# Shell effects and twist averaging: how the kinetic energy of 33 electrons responds

## Model and question

Consider a model doped semiconductor with one isotropic parabolic band, an assumed effective mass $m^*$ of 0.2 electron masses and an assumed electron density $n$ of 10¹⁹ cm⁻³. The electrons are non-interacting, at zero temperature and fully spin-polarised, so each plane wave holds at most one. A simulation represents this gas by $N=33$ electrons in a cubic cell of side $L=(N/n)^{1/3}$, here 14.9 nm.

Start from periodic boundary conditions. Does the kinetic energy per electron, $T$, rise or fall, and by how much, if we

1. double the density,
2. add or remove one electron at fixed density,
3. twist the boundary condition along one axis,
4. average over twists at fixed Fermi wave vector,
5. average over twists at fixed electron number?

## Conventions and the periodic reference

A twist $\boldsymbol\theta$ means that an orbital gains the phase $e^{i\boldsymbol\theta\cdot\mathbf R}$ under a cell translation $\mathbf R$. The allowed wave vectors are $\mathbf k=\mathbf G+\boldsymbol\theta$, with $\mathbf G$ a reciprocal lattice vector of the cell. Periodic conditions are $\boldsymbol\theta=0$.

For the cube, measure wave vectors in units of $2\pi/L$ and write them as $\mathbf q=\mathbf g+\mathbf t$. The vector $\mathbf g$ has integer components. The scaled twist $\mathbf t$ has components between $-1/2$ and $1/2$, a range that defines the supercell Brillouin zone. A level has energy $E_0\varepsilon$, where

$$\varepsilon=|\mathbf g+\mathbf t|^2,\qquad E_0=\frac{\hbar^2}{2m^*}\left(\frac{2\pi}{L}\right)^2 .$$

Here $E_0$ is 33.9 meV. With $S$ the sum of $\varepsilon$ over occupied levels, $T=E_0S/N$.

The bulk gas fills a sphere of radius $k_F=(6\pi^2n)^{1/3}$, or $\kappa=k_FL/2\pi$ in scaled units. With one state per unit volume of $\mathbf q$,

$$N=\frac{4\pi}{3}\kappa^3,\qquad S_b=\int_{q<\kappa}q^2\,d^3q=\frac35N\kappa^2,\qquad T_b=\frac{3}{10}\frac{\hbar^2k_F^2}{m^*}.$$

This gives $\kappa^2$ = 3.959, $S_b$ = 78.39 and $T_b$ = 80.60 meV. Define the relative finite-size error as $\delta=T/T_b-1$.

At zero twist the levels form degenerate shells. Those with $g^2=0,1,2,3,4$ contain 1, 6, 12, 8 and 6 states, so 33 electrons just close the shell $g^2=4$. Their sum is $S_0$ = 78, which falls short of $S_b$ by 0.394. The reference energy is therefore 80.20 meV, with an error $\delta_0$ of −0.502 %. This discrepancy between filled shells and a filled sphere is the shell effect.

## The result: twists tile k space

Take a cell of any shape and volume $V$. Its Brillouin zone has volume $(2\pi)^3/V$, and copies of the zone shifted by every $\mathbf G$ cover k space without gaps or overlaps. For an integrable function $f$, the uniform average over twists is therefore

$$\Big\langle\sum_{\mathbf G}f(\mathbf G+\boldsymbol\theta)\Big\rangle=\frac{V}{(2\pi)^3}\int f(\mathbf k)\,d^3k .$$

For the cube in scaled units, the right side is $\int f\,d^3q$. Averaging thus turns a sum over levels into an integral over a region, and the rule for occupying levels decides which region.

## Change 1: double the density

**Reasoning.** At fixed $N$ the cell shrinks, but $S_0$ and $\kappa$ do not contain $L$. Both $T$ and $T_b$ scale with $E_0\propto n^{2/3}$. The energy rises by the factor $2^{2/3}$ and $\delta$ stays the same.

**Calculation.** The energy becomes 127.3 meV. The absolute error $T-T_b$ goes from −0.405 meV to −0.643 meV.

## Change 2: add or remove one electron

**Reasoning.** At fixed density the cell is resized and $T_b$ is unchanged, so we compare $S$ with $S_b$. Since $S_b\propto N^{5/3}$, its slope is $dS_b/dN=\kappa^2$, which runs from 3.96 to 4.04 between 33 and 34 electrons.

The added electron must open the shell $g^2=5$. The difference $S-S_b$ therefore rises by about 1, more than the initial shortfall, and the error turns positive. Removing an electron lowers $S$ by 4 and lowers $S_b$ by less than 4, so the error becomes more negative.

**Calculation.** For 34 electrons, $S=S_0+5$ and $\delta$ is +0.737 %. For 32 electrons, $S=S_0-4$ and $\delta$ is −0.637 %.

## Change 3: apply one twist

**Reasoning.** Take $\mathbf t=(t,0,0)$ with $t>0$. Closed shells contain $-\mathbf g$ together with $\mathbf g$, so the terms linear in $t$ cancel. While the same states stay occupied,

$$S(t)=S_0+Nt^2 ,$$

and the energy rises. The highest occupied level is $(2+t)^2$, from $\mathbf g=(2,0,0)$. The lowest empty level is $(2-t)^2+1$, from $\mathbf g=(-2,1,0)$ and its equivalents. They cross at $t=1/8$, so the formula holds up to that twist.

**Calculation.** At $t=1/8$ the error is +0.155 %. On the way it passes through zero at $t=\sqrt{(S_b-S_0)/N}$, which equals 0.109.

The rise under a single twist $(t,0,0)$ is plotted as the error $\delta$ against $t$, for 33 electrons at fixed density. The error starts at −0.502 % and follows the parabola given by $S_0+Nt^2$, passing through zero shortly before the levels cross at $t=1/8$. There one electron moves to the level that has become lower, so the curve has a kink and continues below the parabola, though still above the bulk value.

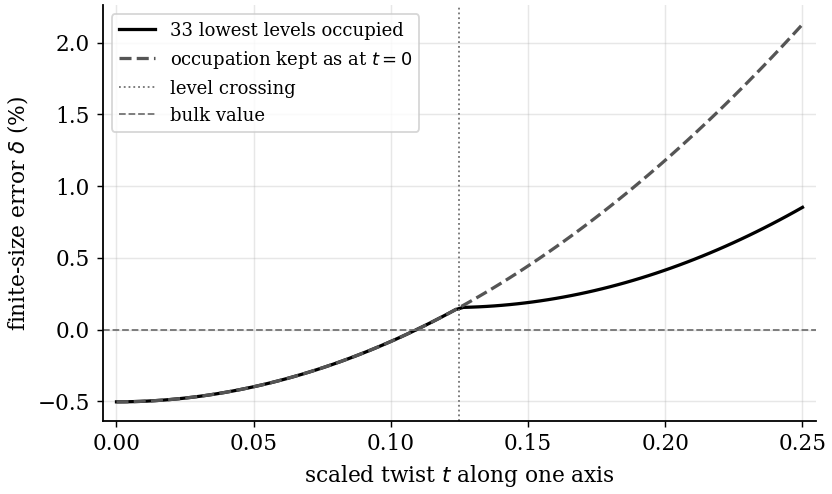

## Change 4: average at fixed Fermi wave vector

**Reasoning.** In grand-canonical averaging, each twist occupies all states with $|\mathbf G+\boldsymbol\theta|<k_F$. The occupied region is then the Fermi sphere itself. Apply the tiling identity with $f$ equal to 1, and then to $\hbar^2k^2/2m^*$, inside the sphere and zero outside. The electron number $N_\theta$ and total kinetic energy $E_\theta$ obey

$$\frac{\langle N_\theta\rangle}{V}=\frac{k_F^3}{6\pi^2}=n,\qquad \frac{\langle E_\theta\rangle}{\langle N_\theta\rangle}=\frac{3}{10}\frac{\hbar^2k_F^2}{m^*}.$$

With $T$ defined as this ratio of averages, the error vanishes for any cell size and shape. Our reference lies below the bulk value, so $T$ must rise.

**Calculation.** The rise is 0.405 meV. The electron number now depends on the twist: it is 27 at $\mathbf t=0$ and 36 at $\mathbf t=(1/2,1/2,0)$, while its zone average is 33.

A finite set of twists adds a quadrature error. Divide the zone into $M^3$ equal cubes and use their midpoints. For $M=6$ the mean number is 32.81 and $\delta$ is −0.37 %. For $M=8$ they are 33.09 and +0.20 %. The quadrature error can thus have either sign.

## Change 5: average at fixed electron number

**Reasoning.** Now occupy the 33 lowest levels at every twist. By the tiling identity, the occupied region has volume $N$, the same as the sphere.

Its shape is different. A point $\mathbf q$ is occupied if fewer than $N$ of its partners $\mathbf q+\mathbf g$ lie closer to the origin. A partner becomes closer when $\mathbf q$ moves outward through the plane $2\mathbf q\cdot\mathbf g+g^2=0$. The region is therefore bounded by flat faces, and each ray from the origin leaves it once.

Relative to the sphere, some volume $A$ is added outside and an equal volume $B$ is removed inside. Because the volumes are equal, we may subtract $\kappa^2$ from the integrand:

$$\langle S\rangle-S_b=\int_A(q^2-\kappa^2)\,d^3q+\int_B(\kappa^2-q^2)\,d^3q>0 .$$

Both integrands are positive, so the fixed-$N$ average lies above the bulk value. The energy must rise further than in Change 4.

For the size, let the boundary lie at radius $\kappa+\eta$ in a given direction. The excess per unit solid angle is

$$\int_\kappa^{\kappa+\eta}(q^2-\kappa^2)\,q^2\,dq=\kappa^3\eta^2+O(\eta^3).$$

Integrating over directions and dividing by $S_b=4\pi\kappa^5/5$ gives, to leading order,

$$\delta\approx\frac{5\,\overline{\eta^2}}{\kappa^2},$$

where the bar is the mean over directions. The error is of second order in the departure from the sphere.

**Calculation.** At each twist, the sum of the $N$ lowest levels is

$$S(\mathbf t)=\max_\mu\Big[N\mu+\sum_{\mathbf g}\min(0,\varepsilon-\mu)\Big].$$

This holds because the slope of the bracket is $N$ minus the number of levels below $\mu$, so the maximum is reached at the $N$th level.

Averaging on the midpoint grids gives an error of +0.241 % for $M=6$ and +0.235 % for $M=8$. Both are positive, as predicted, and less than half the magnitude of $\delta_0$. By the leading-order formula, the second value corresponds to a root-mean-square $\eta$ of 2.2 % of the Fermi radius.

## The responses side by side

| Case | Error $\delta$ (%) | Change in $T$ from the reference (meV) |
|---|---|---|
| Periodic reference, 33 electrons | −0.502 | 0 |
| Density doubled | −0.502 | +47.1 |
| 34 electrons, same density | +0.737 | +0.999 |
| 32 electrons, same density | −0.637 | −0.109 |
| Single twist $(1/8,0,0)$ | +0.155 | +0.530 |
| Grand-canonical average, whole zone | 0 | +0.405 |
| Fixed-$N$ average, $M=8$ | +0.235 | +0.594 |

Refining the twist grid drives the grand-canonical error to zero. It drives the fixed-$N$ error to a positive limit, set by the shape of the region that 33 electrons fill.